# Delay and change of pace of a tunnelling front in a bilayer stack

## The general statement

A border trap is a defect in the gate dielectric that exchanges electrons with the semiconductor by tunnelling. Let silicon fill $x<0$, an interlayer (layer 1) fill $0<x<d$, and a high-permittivity film (layer 2) fill $x>d$. The traps are empty at time $t=0$. They then capture electrons independently from a constant supply and do not emit them. A trap at depth $x$ with capture time $\tau(x)$ is occupied with probability

$$f(x,t)=1-e^{-t/\tau(x)}. \tag{1}$$

The **tunnelling front** $x_m(t)$ is defined by $\tau(x_m)=t$, so that $f=1-1/e$ there. Its **pace** is the advance per e-fold of time, $p=dx_m/d\ln t$.

The general statement rests on the premise that the capture time follows the tunnelling exponent with a constant prefactor,

$$\tau(x)=\tau_0\exp\left[2\int_0^x\kappa(x')\,dx'\right], \tag{2}$$

where $\kappa$ is the decay constant of the wave amplitude and $\tau_0$ is the capture time at $x=0$. Differentiating $\ln\tau(x_m)=\ln t$ gives $p=1/[2\kappa(x_m)]$. If $\kappa$ takes the constant values $\kappa_1$ and $\kappa_2$ in the two layers, the front reaches the film at

$$t_c=\tau_0\,e^{2\kappa_1 d}, \tag{3}$$

and its position is

$$x_m(t)=\begin{cases}p_1\ln(t/\tau_0), & \tau_0\le t\le t_c,\\ d+p_2\ln(t/t_c), & t\ge t_c,\end{cases}\qquad p_i=\frac{1}{2\kappa_i}. \tag{4}$$

At $t_c$ the pace changes by the factor $p_2/p_1=\kappa_1/\kappa_2$. A distance $y$ inside the film is reached at $t=\tau_0e^{2\kappa_1d}e^{2\kappa_2y}$. At fixed $\tau_0$, the interlayer therefore delays every event in the film by the same factor $e^{2\kappa_1d}$.

## A model with one mode per layer

To obtain Eq. (2) from a wave equation, keep one electron energy and one trap level. The electron moves along $x$, and its energy lies a distance $\Phi_i$ below the conduction-band edge of layer $i$, where its effective mass is $m_i$. The bands are flat, the trapped charge does not shift them, and the film extends to infinity. Each trap is point-like and captures at a rate proportional to the local probability density, with the same coefficient in both layers:

$$\tau(x)=\tau_0\left|\frac{\psi(0)}{\psi(x)}\right|^2. \tag{5}$$

Within each layer the envelope function obeys

$$\psi''=\kappa_i^2\psi,\qquad \kappa_i=\frac{\sqrt{2m_i\Phi_i}}{\hbar}.$$

At $x=d$ we require $\psi$ and $\psi'/m$ to be continuous, which conserves the probability current. The solution that is continuous and vanishes at infinity is

$$\psi(x)=A\begin{cases}e^{-\kappa_1x}\left[1+r\,e^{-2\kappa_1(d-x)}\right], & 0\le x\le d,\\ (1+r)\,e^{-\kappa_1d}\,e^{-\kappa_2(x-d)}, & x\ge d.\end{cases} \tag{6}$$

Matching to the wave in the silicon fixes $A$, which cancels in Eq. (5). With $v_i=\hbar\kappa_i/m_i=\sqrt{2\Phi_i/m_i}$, continuity of $\psi'/m$ reads $v_1(1-r)=v_2(1+r)$, so the amplitude reflected at the internal interface is

$$r=\frac{v_1-v_2}{v_1+v_2}. \tag{7}$$

Because $|r|<1$, the ratio $\psi/A$ is positive and decreases monotonically. The front thus has a unique position for each $t\ge\tau_0$.

Now choose **matched layers**,

$$\frac{\Phi_1}{m_1}=\frac{\Phi_2}{m_2}. \tag{8}$$

Then $r=0$, and each layer holds a single decaying exponential. Equation (5) becomes $\tau=\tau_0e^{2\kappa_1x}$ in the interlayer and $\tau=t_c\,e^{2\kappa_2(x-d)}$ in the film. This is Eq. (2), so the matched model obeys Eqs. (3) and (4) exactly. Matching still allows a change of pace, since Eq. (8) gives $\kappa_1/\kappa_2=m_1/m_2=\Phi_1/\Phi_2$.

## The trapped charge in closed form

Let the matched layers contain uniform trap densities $n_1$ and $n_2$ per volume. The number of trapped electrons per area is $N=\int_0^\infty n(x)f\,dx$. Substitute $u=t/\tau(x)$, for which $dx=-p_i\,du/u$. The variable $u$ runs from $t/\tau_0$ to $t/t_c$ across the interlayer, and from $t/t_c$ to zero across the film. Hence

$$N=n_1p_1\left[\operatorname{Ein}\frac{t}{\tau_0}-\operatorname{Ein}\frac{t}{t_c}\right]+n_2p_2\operatorname{Ein}\frac{t}{t_c}, \tag{9}$$

where

$$\operatorname{Ein}z=\int_0^z\frac{1-e^{-u}}{u}\,du=\gamma+\ln z+E_1(z).$$

Here $\gamma$ is Euler's constant and $E_1$ is the exponential integral. The growth per e-fold of time is

$$\frac{dN}{d\ln t}=n_1p_1\left(e^{-t/t_c}-e^{-t/\tau_0}\right)+n_2p_2\left(1-e^{-t/t_c}\right). \tag{10}$$

For $\tau_0\ll t\ll t_c$ this slope is $n_1p_1$, and for $t\gg t_c$ it is $n_2p_2$. The ratio of the two slopes is $(n_2/n_1)(\kappa_1/\kappa_2)$, so extracting the change of pace from the charge requires the ratio of the trap densities.

The kink of Eq. (4) is rounded in the charge. The weight $1-e^{-t/t_c}$ of the film rises from 1/10 to 9/10 between $t=t_c\ln(10/9)$ and $t=t_c\ln10$. This interval spans 1.34 decades, whatever the barrier parameters.

For equal densities $n$, define the filled depth $X=N/n$. Equation (9) reduces to

$$X=p_1\operatorname{Ein}\frac{t}{\tau_0}+(p_2-p_1)\operatorname{Ein}\frac{t}{t_c}. \tag{11}$$

Since $\operatorname{Ein}z\to0$ for small $z$ and $E_1(z)\to0$ for large $z$, we find $X\to x_m+\gamma p_1$ for $\tau_0\ll t\ll t_c$ and $X\to x_m+\gamma p_2$ for $t\gg t_c$. In both ranges the filled depth moves at the pace of the front.

## Numbers for a model stack

Take a model of $d$ = 1 nm of SiON under HfSiON on Si. The assumed barriers are $\Phi_1$ = 3.0 eV and $\Phi_2$ = 1.5 eV. The assumed masses are 0.5 and 0.25 free-electron masses in layers 1 and 2, and the assumed surface capture time is $\tau_0$ = 1 ns. These values are chosen to satisfy Eq. (8), and the results belong to the model rather than to the materials.

The decay constants are $\kappa_1$ = 6.27 nm⁻¹ and $\kappa_2$ = 3.14 nm⁻¹. The delay factor is 2.82 × 10⁵, so the front enters the film at $t_c$ = 0.282 ms. Its pace then doubles, from 0.0797 nm to 0.159 nm per e-fold. Each additional $p_1\ln10$ = 0.183 nm of interlayer multiplies $t_c$ by ten.

| $t$ (s) | $x_m$ (nm) | $X$ (nm) | $dX/d\ln t$ (nm) |
|---|---|---|---|
| 1 × 10⁻⁷ | 0.367 | 0.413 | 0.0797 |
| 1 × 10⁻⁵ | 0.734 | 0.783 | 0.0825 |
| 2.82 × 10⁻⁴ (that is, $t_c$) | 1.000 | 1.109 | 0.1301 |
| 0.01 | 1.569 | 1.661 | 0.1594 |
| 1 | 2.303 | 2.395 | 0.1594 |

The first and last rows show the limiting offsets $\gamma p_1$ = 0.046 nm and $\gamma p_2$ = 0.092 nm between the filled depth and the front.

The kink at $t_c$, where the front $x_m$ enters the film and doubles its pace, is rounded in the filled depth $X$. Both depths are plotted against time on a logarithmic axis for the matched stack with $d$ = 1 nm and $\tau_0$ = 1 ns. Away from $\tau_0$ and $t_c$ the curves run parallel, with $X$ ahead by $\gamma p_1$ in the interlayer and by $\gamma p_2$ in the film.

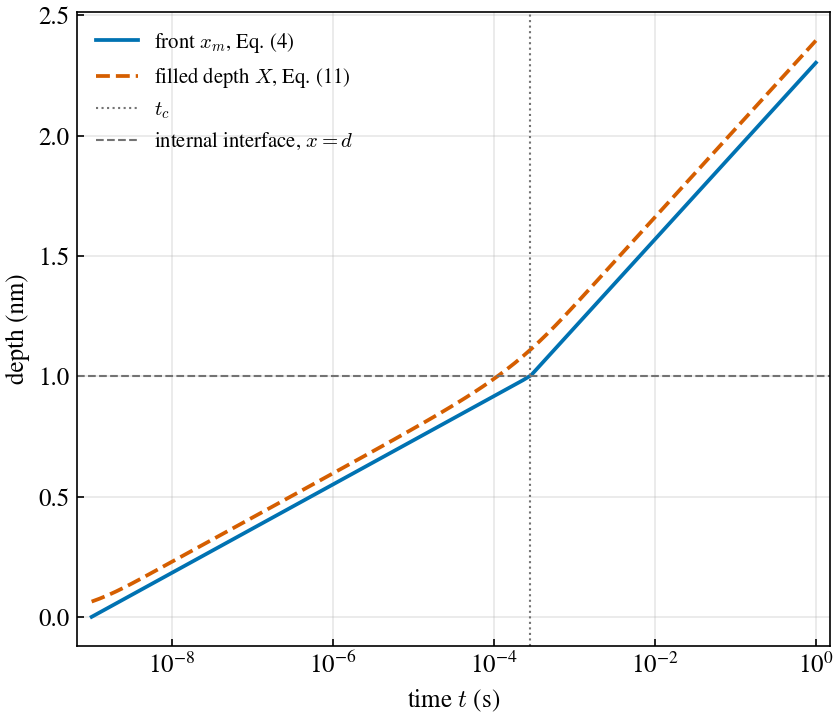

## Comparison with the general statement for unmatched layers

Keeping $r\ne0$ in Eq. (6) shows which parts of the general statement depend on matching. By Eq. (5) the arrival time becomes

$$\tau(d)=G\,t_c,\qquad G=\left(\frac{1+r\,e^{-2\kappa_1d}}{1+r}\right)^2, \tag{12}$$

with $t_c$ still given by Eq. (3). For $r>0$ the factor lies between 1/4 and 1, and for $r<0$ it exceeds 1. The film still holds a single exponential, so after arrival

$$x_m=d+p_2\ln\frac{t}{G\,t_c}. \tag{13}$$

The pace $p_2$ thus holds for any $r$. Once both fronts are in the film, that of Eq. (13) is displaced from that of Eq. (4) by the constant $-p_2\ln G$.

In the interlayer, Eq. (5) gives $p=-\psi/(2\psi')$, or

$$p=p_1\,\frac{1+r\,e^{-2\kappa_1(d-x_m)}}{1-r\,e^{-2\kappa_1(d-x_m)}}. \tag{14}$$

The reflected term dies away over the length $p_1$ from the internal interface. Just before that interface the pace is $p_1v_1/v_2=p_2m_2/m_1$, so the abrupt part of the change is the factor $m_1/m_2$. The whole change, from the silicon surface to the film, is

$$\frac{p_2}{p(x_m=0)}=\frac{\kappa_1}{\kappa_2}\,\frac{1-r\,e^{-2\kappa_1d}}{1+r\,e^{-2\kappa_1d}}, \tag{15}$$

which tends to $\kappa_1/\kappa_2$ for $2\kappa_1d\gg1$.

As an example, raise the assumed mass in the film to 0.5 free-electron masses, equal to that in the interlayer, and keep the other parameters. Then $r$ = 0.172 and $G$ = 0.729. The front arrives at 0.205 ms instead of 0.282 ms, and in the film it runs 0.0357 nm ahead of Eq. (4) evaluated with the new $\kappa_2$. With equal masses the pace is continuous at the interface, so its change takes place within the interlayer. The whole change falls short of $\kappa_1/\kappa_2$ = 1.41 by a relative amount of 1.2 × 10⁻⁶.